# Which neutrinos must be kept?

A muon could turn into an electron and a photon through a loop containing a $W$ boson and a neutrino. Each neutrino $\nu_i$ contributes a complex number $\lambda_i$, the product of its mixing factors with the electron and the muon. For light neutrinos, the one-loop amplitude is proportional to $\sum_i\lambda_i m_i^2$, and the rate to the square of that sum's length. The masses and mixing angles drawn here are round model values, with the mixing phase set to 90°.

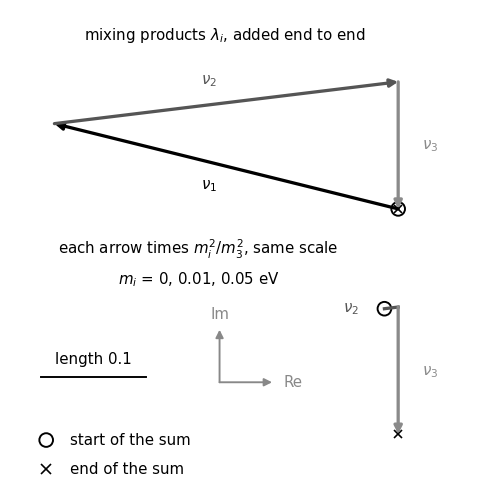

## One arrow or two

**Examiner:** Start with the upper drawing. What do the circle and the cross tell you?

**Student:** Where they sit means that three neutrinos of equal mass would give no decay at all. A common mass factor only rescales that drawing.

**Examiner:** Below, the masses differ. Option one keeps only $\nu_3$; option two keeps $\nu_2$ as well. What does the second arrow do to the rate?

**Student:** Against the bar, $\nu_3$ measures 0.12 and $\nu_2$ about 0.013. Together that makes 0.133, so the rate rises by some 23%.

**Examiner:** Measure straight from the lower circle to the lower cross.

**Student:** That is hardly different from $\nu_3$ alone. I added lengths, but the arrows are nearly perpendicular. The sideways step adds only $(0.013/0.12)^2$, about 1.2%, to the squared length.

**Examiner:** So the rate rises by 1.2%?

**Student:** No, $\nu_2$ also slopes. In the upper drawing it climbs by about 0.04; the mass factor $1/25$ leaves 0.0016. Since $\nu_3$ points down, this removes $2\times0.0016/0.12$, about 2.7%. Adding $\nu_2$ *lowers* the rate, by roughly 1.5%.

**Examiner:** Then when is option two worth the trouble?

**Student:** When the phase matters, for instance if another process interferes with this one. Leaving out $\nu_2$ turns the sum by $0.013/0.12$ radians, about 6°. A different mixing phase could also bring the two arrows closer to parallel, and then even the rate would need both.

## A common mass added

**Examiner:** Now add the same large amount to all three $m_i^2$, and keep dividing by the old $m_3^2$.

**Student:** Each lower arrow gains a multiple of its upper partner, and $\nu_1$ reappears. The three additions form a closed triangle, so the total stays put. But $\nu_3$ by itself grows without limit, and option one fails badly.

**Examiner:** Is there a third option?

**Student:** Weight $\nu_2$ and $\nu_3$ by $m_i^2-m_1^2$. That brings back exactly the lower drawing, whatever the common addition, as long as the neutrinos remain light compared with the $W$.

**Examiner:** So choose.

**Student:** For a quick rate with these masses and this phase, $\nu_3$ alone. For the amplitude's direction, both lower arrows. For nearly equal masses, the differences.